**Subject: Mesh size for your 0.10 eV gap**

Hi Thandeka,

Use a 96 × 96 mesh for the Chern number of your 0.10 eV case. That is enough to round the Berry-curvature sum safely to an integer. You can get the number from the three larger gaps below, all for the lower band of the Haldane honeycomb model with nearest-neighbour hopping 1.79 eV, no sublattice offset and $C=-1$. The second-neighbour hopping $t_2$ sets the gap.

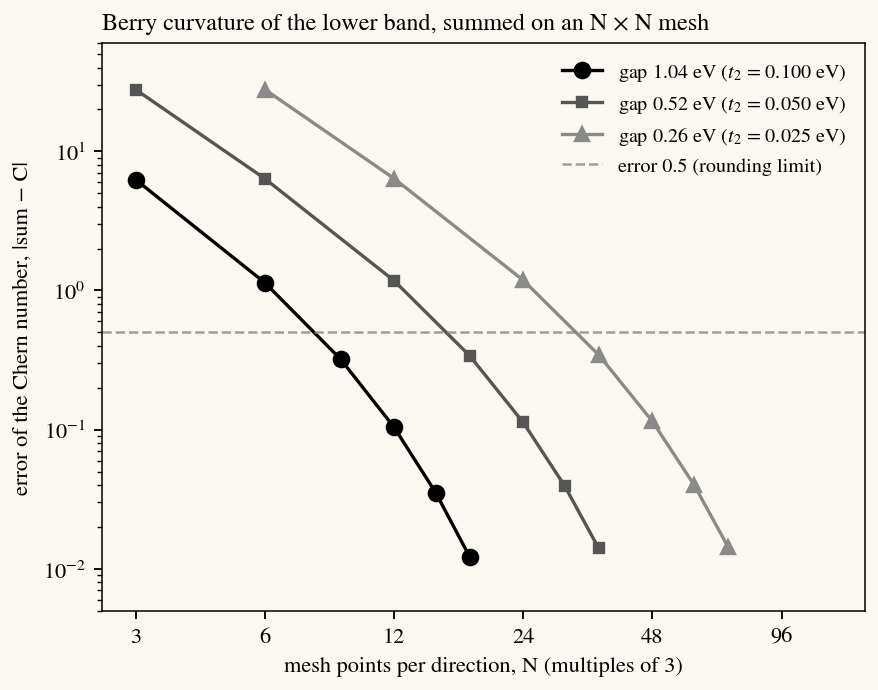

Pick any marker on the dark grey curve from $N=6$ onwards, then look for the light grey triangle at the same height. It sits at twice the $N$, while its gap is half as large. So the error depends, to a good approximation, on the product $N\Delta$ alone, where $\Delta$ is the gap and $N$ the number of mesh points per direction.

The reason is the shape of the curvature. It peaks at the two Brillouin-zone corners, and the width of each peak in $k$ is proportional to $\Delta$. The mesh spacing goes as $1/N$, so $N\Delta$ counts how many mesh points fit across a peak.

For your case, find the first triangle below the dashed line and multiply its $N$ by 0.26 eV. You should get about 9.4 eV, so

$$N \approx \frac{9.4\ \text{eV}}{0.10\ \text{eV}} = 94,$$

and the next multiple of 3 is 96. Expect the error to be close to that triangle's height.

If you want the raw sum itself to be good to about 0.01, do the same with the last triangle. Its product is about 18.7 eV, which gives $N = 187$, rounded up to 189. That is roughly four times as many $k$-points, for an error more than twenty times smaller.

This good return comes from the downward bend of the curves. On the coarse side, the mesh point on each corner dominates the sum. The peak height grows as $1/\Delta^2$ and the area per mesh point shrinks as $1/N^2$, so the error falls roughly as $(N\Delta)^{-2}$. Once the spacing resolves the peak, an evenly spaced sum over a smooth periodic function converges exponentially. You can check this on the last three black circles: each step adds the same 3 to $N$ and divides the error by nearly the same factor, about 3.

Two conditions for reusing the rule:

- Keep $N$ a multiple of 3, so that the mesh contains the zone corners. Other meshes miss the peaks' centres and follow a different error curve.
- If you change the nearest-neighbour hopping $t_1$, hold $N\Delta/t_1$ fixed instead, because the peak width goes as $\Delta/t_1$.

Best,
Mateo